# Radical penetration with loss inside the layer: how the depth responds

Hydrogen atoms enter a model film of hydrogenated amorphous silicon. They diffuse with coefficient $D$ through the layer that is already modified, are lost inside it with first-order rate constant $k_r$ without modifying it further, and react at once at its buried boundary. Let $C_0$ be the concentration of mobile atoms just inside the surface and $N$ the number of atoms consumed per unit volume of converted film. The thickness $x$ of the layer after an exposure time $t$ then obeys

$$\cosh\frac{x}{l}-1=\frac{DC_0t}{Nl^2},\qquad l=\sqrt{\frac{D}{k_r}}. \tag{1}$$

**Question.** In which direction, and by what factor, does the modified depth change in each of these cases?

1. The exposure time or the surface concentration is doubled.
2. The density $N$ is doubled.
3. The diffusion coefficient is doubled.
4. The loss constant is doubled.
5. The film is made warmer.
6. The exposure is split into four parts, and the layer is stripped after each.
7. The diffusion coefficient is doubled while the entering flux, in place of $C_0$, is held fixed.

## Comments on the result

**Beside "model film".** The film is planar, is thicker than any depth reached, and neither swells nor is etched during an exposure. Depth $z$ is measured inward from the surface, fluxes count positive inward, and $x=0$ at $t=0$. The unmodified film contains $N$ sites per unit volume, each of which binds one arriving atom permanently; "modified" means that these sites are filled. Hydrogen bound in the film beforehand is immobile and is not counted in the mobile concentration $C(z,t)$. The loss channel does not saturate and returns no atoms. The parameters $D$, $k_r$, $N$ and $C_0$ are constant during an exposure. For $0<z<x$ these premises give

$$\frac{\partial C}{\partial t}=D\frac{\partial^2C}{\partial z^2}-k_rC,\qquad N\frac{dx}{dt}=-D\left.\frac{\partial C}{\partial z}\right|_{z=x}, \tag{2}$$

with $C(0,t)=C_0$ and $C(x,t)=0$. The zero at the front is the meaning of "react at once".

**Beside the hyperbolic cosine.** The last premise is a quasi-steady profile: $\partial C/\partial t$ is dropped from (2). What remains is $\partial^2C/\partial z^2=C/l^2$. With $u=x/l$, the solution that meets both boundary values is

$$C=C_0\,\frac{\sinh[(x-z)/l]}{\sinh u}. \tag{3}$$

The flux $-D\,\partial C/\partial z$ takes the values $J_s$ at the surface and $J_x$ at the front:

$$J_s=\frac{DC_0}{l}\,\frac{\cosh u}{\sinh u},\qquad J_x=\frac{DC_0}{l\sinh u}=\frac{DC_0}{x}\,\frac{u}{\sinh u}. \tag{4}$$

The last form is the flux without loss, multiplied by a factor that falls as $u$ grows. The front condition $N\,dx/dt=J_x$ becomes $\sinh u\,du=DC_0\,dt/(Nl^2)$, and integration from $u=0$ gives (1).

**Beside the dropped term.** The profile (3) depends on time through $x$, with $\partial C/\partial x=C_0\sinh(z/l)/(l\sinh^2u)$. The rate at which mobile atoms accumulate in the layer is therefore

$$\int_0^x\frac{\partial C}{\partial t}\,dz=\frac{C_0}{1+\cosh u}\,\frac{dx}{dt}.$$

Its ratio to the rate $N\,dx/dt$ at which the front consumes atoms is at most $C_0/(2N)$, at any thickness. The quasi-steady premise is accordingly used with $C_0\ll N$.

**Beside the right-hand side.** The $D$ written in the numerator of (1) cancels against the $D$ in $l^2$. The result contains one length and one time:

$$x=l\,\operatorname{arcosh}(1+s),\qquad s=\frac{t}{\tau},\qquad \tau=\frac{N}{k_rC_0}. \tag{5}$$

A change of parameter can thus act in two ways. It can stretch the length $l$, or it can move the film along the fixed curve $u(s)$.

**Beside "lost".** By (4) and (5), the fraction of the entering flux that reaches the front is

$$\frac{J_x}{J_s}=\frac{1}{\cosh u}=\frac{1}{1+s}. \tag{6}$$

Hence $\tau$ is the time at which half of the entering flux is lost on the way. Since $J_s\,dt=N\cosh u\,dx$, the number of atoms that have entered per unit area is $Q=Nl\sinh u$. Of these, $Nx$ have modified the film, a share $u/\sinh u$.

**Beside the two growth laws.** Write $x_p=\sqrt{2DC_0t/N}=l\sqrt{2s}$. The identity $\cosh u-1=2\sinh^2(u/2)$ turns (1) into $x=2l\,\operatorname{arsinh}(x_p/2l)$. Expanding this for small $s$, and putting $\cosh u\simeq e^u/2$ in (1) for large $s$, gives

$$x\simeq x_p\left(1-\frac{s}{12}\right)\quad(s\ll1),\qquad x\simeq l\ln(2s)\quad(s\gg1). \tag{7}$$

Growth is parabolic for $x\ll l$, where the leading term does not contain $k_r$, and logarithmic for $x\gg l$. The logarithm has no upper bound, so $l$ marks a crossover and is no saturation depth. The front passes $x=l$ at $s$ = 0.543.

**Beside the crossover.** Differentiating $\cosh u=1+s$ gives the local growth exponent

$$n=\frac{\partial\ln x}{\partial\ln t}=\frac{\cosh u-1}{u\sinh u}=\frac{\tanh(u/2)}{u}. \tag{8}$$

Here $2n$ is the mean of the decreasing function $\operatorname{sech}^2y$ over $0<y<u/2$. Therefore $n$ falls steadily from $1/2$ toward zero as the layer thickens. At $x=l$ it is 0.462, and it reaches $1/4$ at $x/l$ = 3.83. The logarithmic differential of (5) is

$$d\ln x=\tfrac12\,d\ln D-\left(\tfrac12-n\right)d\ln k_r+n\,(d\ln C_0+d\ln t-d\ln N). \tag{9}$$

For a finite change, integrate $0<n<1/2$ over $\ln s$. Multiplying $s$ by a factor $\lambda>1$ at fixed $l$ then gives

$$1<\frac{\operatorname{arcosh}(1+\lambda s)}{\operatorname{arcosh}(1+s)}<\sqrt{\lambda}. \tag{10}$$

Because $n$ decreases, this ratio moves steadily from its upper bound at small $s$ to its lower bound at large $s$.

## The reference state

At a temperature $T_0$ = 500 K the model film has the assumed parameters $D$ = 10⁻¹² cm²/s, $k_r$ = 4 s⁻¹, $C_0$ = 10¹⁹ cm⁻³ and $N$ = 2 × 10²¹ cm⁻³. All numerical results below belong to this model. Its scales are $l$ = 5 nm and $\tau$ = 50 s, and the bound on the accumulation term is $C_0/(2N)$ = 0.0025.

Three exposures place the front below, near and beyond the crossover.

| Exposure | $t$ (s) | $s$ | $x$ (nm) | $u$ | $n$ | $J_x/J_s$ |
|---|---|---|---|---|---|---|
| short | 2 | 0.0400 | 1.41 | 0.282 | 0.497 | 0.962 |
| middle | 30 | 0.600 | 5.23 | 1.05 | 0.459 | 0.625 |
| long | 1000 | 20 | 18.7 | 3.74 | 0.255 | 0.0476 |

For change number $i$, $R_i$ denotes the new depth divided by the reference depth. In each formula for $R_i$, the symbols $s$ and $u$ keep their reference values.

## Comments on the changes

### 1. Beside $C_0t$: twice the time or twice the concentration

**Reasoning.** The equation for $C$ is linear, so doubling $C_0$ doubles the flux at every thickness. The front passes through the same positions at twice the speed, which has the same effect as doubling $t$. The layer becomes thicker. A thin layer follows the square root and gains a factor close to $\sqrt2$. In a thick layer the flux at the front falls by a factor $e$ for each further length $l$, so a doubled supply is used up by an added depth close to $l\ln2$.

**Calculation.** The length $l$ is unchanged and $s$ doubles:

$$R_1=\frac{\operatorname{arcosh}(1+2s)}{\operatorname{arcosh}(1+s)},\qquad 1<R_1<\sqrt2.$$

The short exposure gains 41.0 % and the long one 17.9 %. By (8), $\partial x/\partial\ln s=l\tanh(u/2)<l$, so the added depth is less than $l\ln2$ = 3.47 nm at any exposure. For the long exposure it is 3.35 nm.

**Consequence for a trench.** Take two patches of a trench wall, each treated as planar, whose surface concentrations differ by a factor of 2. Their modified depths differ by less than $l\ln2$, however long the exposure. Lengthening the exposure drives the ratio of the depths toward 1 while their difference rises toward this bound. Without loss the ratio would stay at $\sqrt2$.

### 2. Beside $N$: twice as many sites to fill

**Reasoning.** The profile (3) does not contain $N$. At a given thickness the same flux arrives, but each step of the front needs twice as many atoms. The front moves at half the speed, and the layer ends thinner, as it would after half the time. At each instant the front is nearer the surface, where it receives a larger flux, so the number of atoms bound per unit area must rise.

**Calculation.** Now $s$ is halved at fixed $l$, and (10) gives

$$R_2=\frac{\operatorname{arcosh}(1+s/2)}{\operatorname{arcosh}(1+s)},\qquad \frac{1}{\sqrt2}<R_2<1.$$

The depth falls by 29.2 % for the short exposure and by 17.3 % for the long one. The bound amount $Nx$ is multiplied by $2R_2$, which is 1.42 and 1.65 respectively. Depth and bound amount respond with opposite signs.

### 3. Beside $D$: twice the diffusion coefficient

**Reasoning.** Measure depth by the coordinate $z/\sqrt D$ and thickness by $x/\sqrt D$. Then $D$ disappears from both equations in (2), and the boundary values stay as they were. The rescaled thickness is independent of $D$, so $x$ is proportional to $\sqrt D$. This argument does not need the quasi-steady premise, and it predicts the same gain on both sides of the crossover.

**Calculation.** In (5), $\tau$ is unchanged and $l$ grows to 7.07 nm. Thus

$$R_3=\sqrt2$$

for all three exposures, a gain of 41.4 %. The long exposure now reaches 26.4 nm.

**Consequence for the loss.** The arriving fraction (6) is unchanged, because $s$ is unchanged. At equal exposure time the faster atoms have a proportionally thicker layer to cross: $x^2/D$ is the same as before. The added depth is paid for by a larger intake, since $Q=Nl\sinh u$ also grows by $\sqrt2$.

### 4. Beside $k_r$: twice the loss constant

**Reasoning.** At a given thickness a shorter $l$ means a larger $u$, and by (4) a smaller flux at the front. The layer becomes thinner. When $x\ll l$ nearly all entering atoms arrive, so doubling the small loss has a small effect. When $x\gg l$ the depth is $l$ times a slowly varying logarithm, so the factor should move toward $1/\sqrt2$.

**Calculation.** Two effects compete in (5): $s$ doubles, while $l$ shrinks by $\sqrt2$. The bound (10) decides between them:

$$R_4=\frac{\operatorname{arcosh}(1+2s)}{\sqrt2\,\operatorname{arcosh}(1+s)}=\frac{R_1}{\sqrt2},\qquad \frac{1}{\sqrt2}<R_4<1.$$

For small $s$, (7) gives $R_4\simeq1-s/12$. This estimates a fall of 0.333 % for the short exposure, and the full formula gives 0.326 %. For the long exposure the fall is 16.6 %, against the limiting value of 29.3 %.

**Consequence for a joint change.** The relation $R_3R_4=R_1$ says that doubling both $D$ and $k_r$ has the same effect as doubling the time. Both rates in (2) are then doubled, and $l$ is unchanged.

### 5. Beside both rates: a warmer film

Take Arrhenius laws $D\propto e^{-E_D/k_BT}$ and $k_r\propto e^{-E_r/k_BT}$, where $k_B$ is the Boltzmann constant, with assumed activation energies $E_D$ = 0.3 eV and $E_r$ = 0.8 eV. Hold $C_0$, $N$ and $t$ fixed, and raise the temperature from $T_0$ to $T_1$ = 525 K.

**Reasoning.** Warming combines changes 3 and 4, which have opposite signs. A thin layer responds to $D$ and hardly to $k_r$, so it becomes thicker. A sufficiently thick layer follows $l$, which shrinks on warming when $E_r>E_D$. With the assumed energies, the sign of the response should therefore reverse as the exposure is lengthened.

**Calculation of the sign.** Define the apparent activation energy of the depth and evaluate it with (9):

$$E_{\mathrm{app}}=-\frac{\partial\ln x}{\partial(1/k_BT)}=\frac{E_D}{2}-\left(\frac12-n\right)E_r. \tag{11}$$

A positive value means that slight warming deepens the layer. At $T_0$ the short, middle and long exposures give 0.147 eV, 0.117 eV and -0.046 eV. The last is negative although both elementary rates rise with temperature. For $0<E_r\le E_D$, (11) would be positive at every thickness.

**Calculation of the size.** Warming multiplies $D$ by $f_D=\exp[(E_D/k_B)(1/T_0-1/T_1)]$ = 1.39. It multiplies $k_r$ by the corresponding factor with $E_r$, which is $f_r$ = 2.42. Hence

$$R_5=\sqrt{\frac{f_D}{f_r}}\;\frac{\operatorname{arcosh}(1+f_rs)}{\operatorname{arcosh}(1+s)}.$$

The depth rises by 17.5 % for the short exposure and by 12.0 % for the middle one. For the long exposure it falls by 6.8 %.

**Consequence: a temperature of greatest depth.** For $E_r>E_D$, (11) vanishes at

$$n_*=\frac12\left(1-\frac{E_D}{E_r}\right).$$

Here $n_*$ = 0.3125, which by (8) and (5) corresponds to $u_*$ = 2.85 and $s_*$ = 7.67. Warming raises $s$ and lowers $n$, so $E_{\mathrm{app}}$ passes from positive to negative and the stationary point is a maximum. Since $s$ is proportional to $k_r$, the maximum lies at the temperature $T_*$ given by

$$\frac{1}{T_*}=\frac{1}{T_0}+\frac{k_B}{E_r}\ln\frac{s(T_0)}{s_*},$$

provided that the right-hand side is positive. For the long exposure $T_*$ = 475 K, and the depth there is 19.2 nm. At this temperature a small temperature error has no first-order effect on the depth.

The depth of the long exposure passes through a broad maximum at $T_*$ = 475 K, while the depths of the short and middle exposures rise throughout the range shown. Each curve gives the depth against temperature, divided by its value at $T_0$ = 500 K, with $C_0$ and $N$ fixed and $t$ = 2 s, 30 s or 1000 s. Where the curves cross at $T_0$, their slopes have the signs of $E_{\mathrm{app}}$ in (11), so the same slight warming deepens the two thinner layers and makes the thickest one thinner.

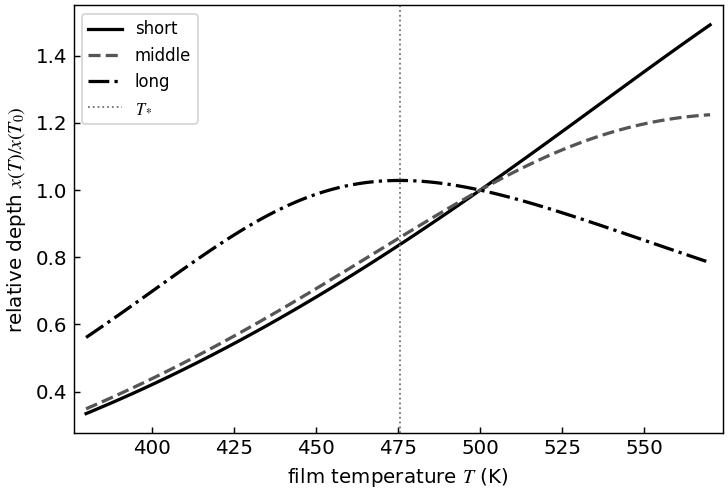

### 6. Beside the initial condition: four exposures with stripping

Let an ideal removal step take away the modified layer and nothing else, leaving a fresh surface with the same $C_0$. Four cycles, each with exposure time $t/4$, are compared with one exposure of length $t$.

**Reasoning.** Each removal returns the front to the surface, where it moves fastest, so the total depth increases. Under the parabolic law a quarter of the time gives half the depth, and four cycles give twice the depth. With loss, the late part of a long exposure contributes still less, so the gain exceeds 2. It stays below 4 because each short exposure reaches less deep than the undivided one.

**Calculation.** Each cycle starts from $x=0$ and obeys (5) with $s/4$. Applying (10) with $\lambda=4$ gives

$$R_6=\frac{4\operatorname{arcosh}(1+s/4)}{\operatorname{arcosh}(1+s)},\qquad 2<R_6<4.$$

The factor is 2.005 for the short exposure and 2.652 for the long one. In the long case each cycle removes 12.4 nm. The share $u/\sinh u$ of entering atoms that modify the film rises from 17.8 % to 41.9 %, because the atoms have a thinner layer to cross.

### 7. Beside the boundary condition: twice the diffusion coefficient at fixed intake

Replace $C(0,t)=C_0$ by a constant entering flux $J_s$, and keep the other premises, including the quasi-steady profile. For each exposure choose $J_s=Q/t$, with $Q$ from the reference state, so that both boundary conditions give the same depth before $D$ is changed.

**Reasoning.** In change 3 the gain came from a larger intake, which is now fixed. Faster diffusion can still shorten the crossing time and so reduce the loss. The response is positive, but it must vanish in the limit of a thin layer, where there is no loss to reduce.

**Calculation.** The ratio $J_x/J_s=1/\cosh u$ follows from the shape of (3), whatever its amplitude. The front obeys $N\,dx/dt=J_s/\cosh u$, so that

$$\sinh\frac{x}{l}=\frac{J_st}{Nl}. \tag{12}$$

At fixed $J_st/N$, differentiation gives $du=-\tanh u\;d\ln l$, and therefore

$$\frac{\partial\ln x}{\partial\ln D}=\frac12\left(1-\frac{\tanh u}{u}\right).$$

This exponent rises from zero toward $1/2$ as the layer thickens. Doubling $D$ multiplies $l$ by $\sqrt2$ in (12), which gives

$$R_7=\frac{\sqrt2}{u}\operatorname{arsinh}\frac{\sinh u}{\sqrt2},\qquad 1<R_7<\sqrt2.$$

The gain is 0.65 % for the short exposure and 28.3 % for the long one. Both are below the 41.4 % found at fixed $C_0$, so a prediction for a change in $D$ has to state which surface quantity is held.

## The answers side by side

Each entry is the new depth divided by the reference depth.

| Change | Short | Middle | Long | Limit $s\to0$ | Limit $s\to\infty$ |
|---|---|---|---|---|---|
| 1. $t$ or $C_0$ doubled | 1.410 | 1.361 | 1.179 | $\sqrt2$ | $1$ |
| 2. $N$ doubled | 0.708 | 0.722 | 0.827 | $1/\sqrt2$ | $1$ |
| 3. $D$ doubled | 1.414 | 1.414 | 1.414 | $\sqrt2$ | $\sqrt2$ |
| 4. $k_r$ doubled | 0.997 | 0.963 | 0.834 | $1$ | $1/\sqrt2$ |
| 5. $T_0$ raised to $T_1$ | 1.175 | 1.120 | 0.932 | $\sqrt{f_D}$ | $\sqrt{f_D/f_r}$ |
| 6. Four cycles | 2.005 | 2.067 | 2.652 | $2$ | $4$ |
| 7. $D$ doubled at fixed $J_s$ | 1.007 | 1.076 | 1.283 | $1$ | $\sqrt2$ |

**Beside the first row.** Since $R_1$ falls steadily with $s$, the depths after times $t$ and $2t$ determine $s$. They then give $\tau=t/s$ and $l=x/\operatorname{arcosh}(1+s)$. Multiplying $D$ and $k_r$ by a common factor and dividing $C_0/N$ by the same factor leaves both scales, and hence the whole curve (5), unchanged. Depths recorded against time at one temperature therefore fix the combinations $D/k_r$ and $k_rC_0/N$, and one further independent datum is needed to separate $D$, $k_r$ and $C_0/N$.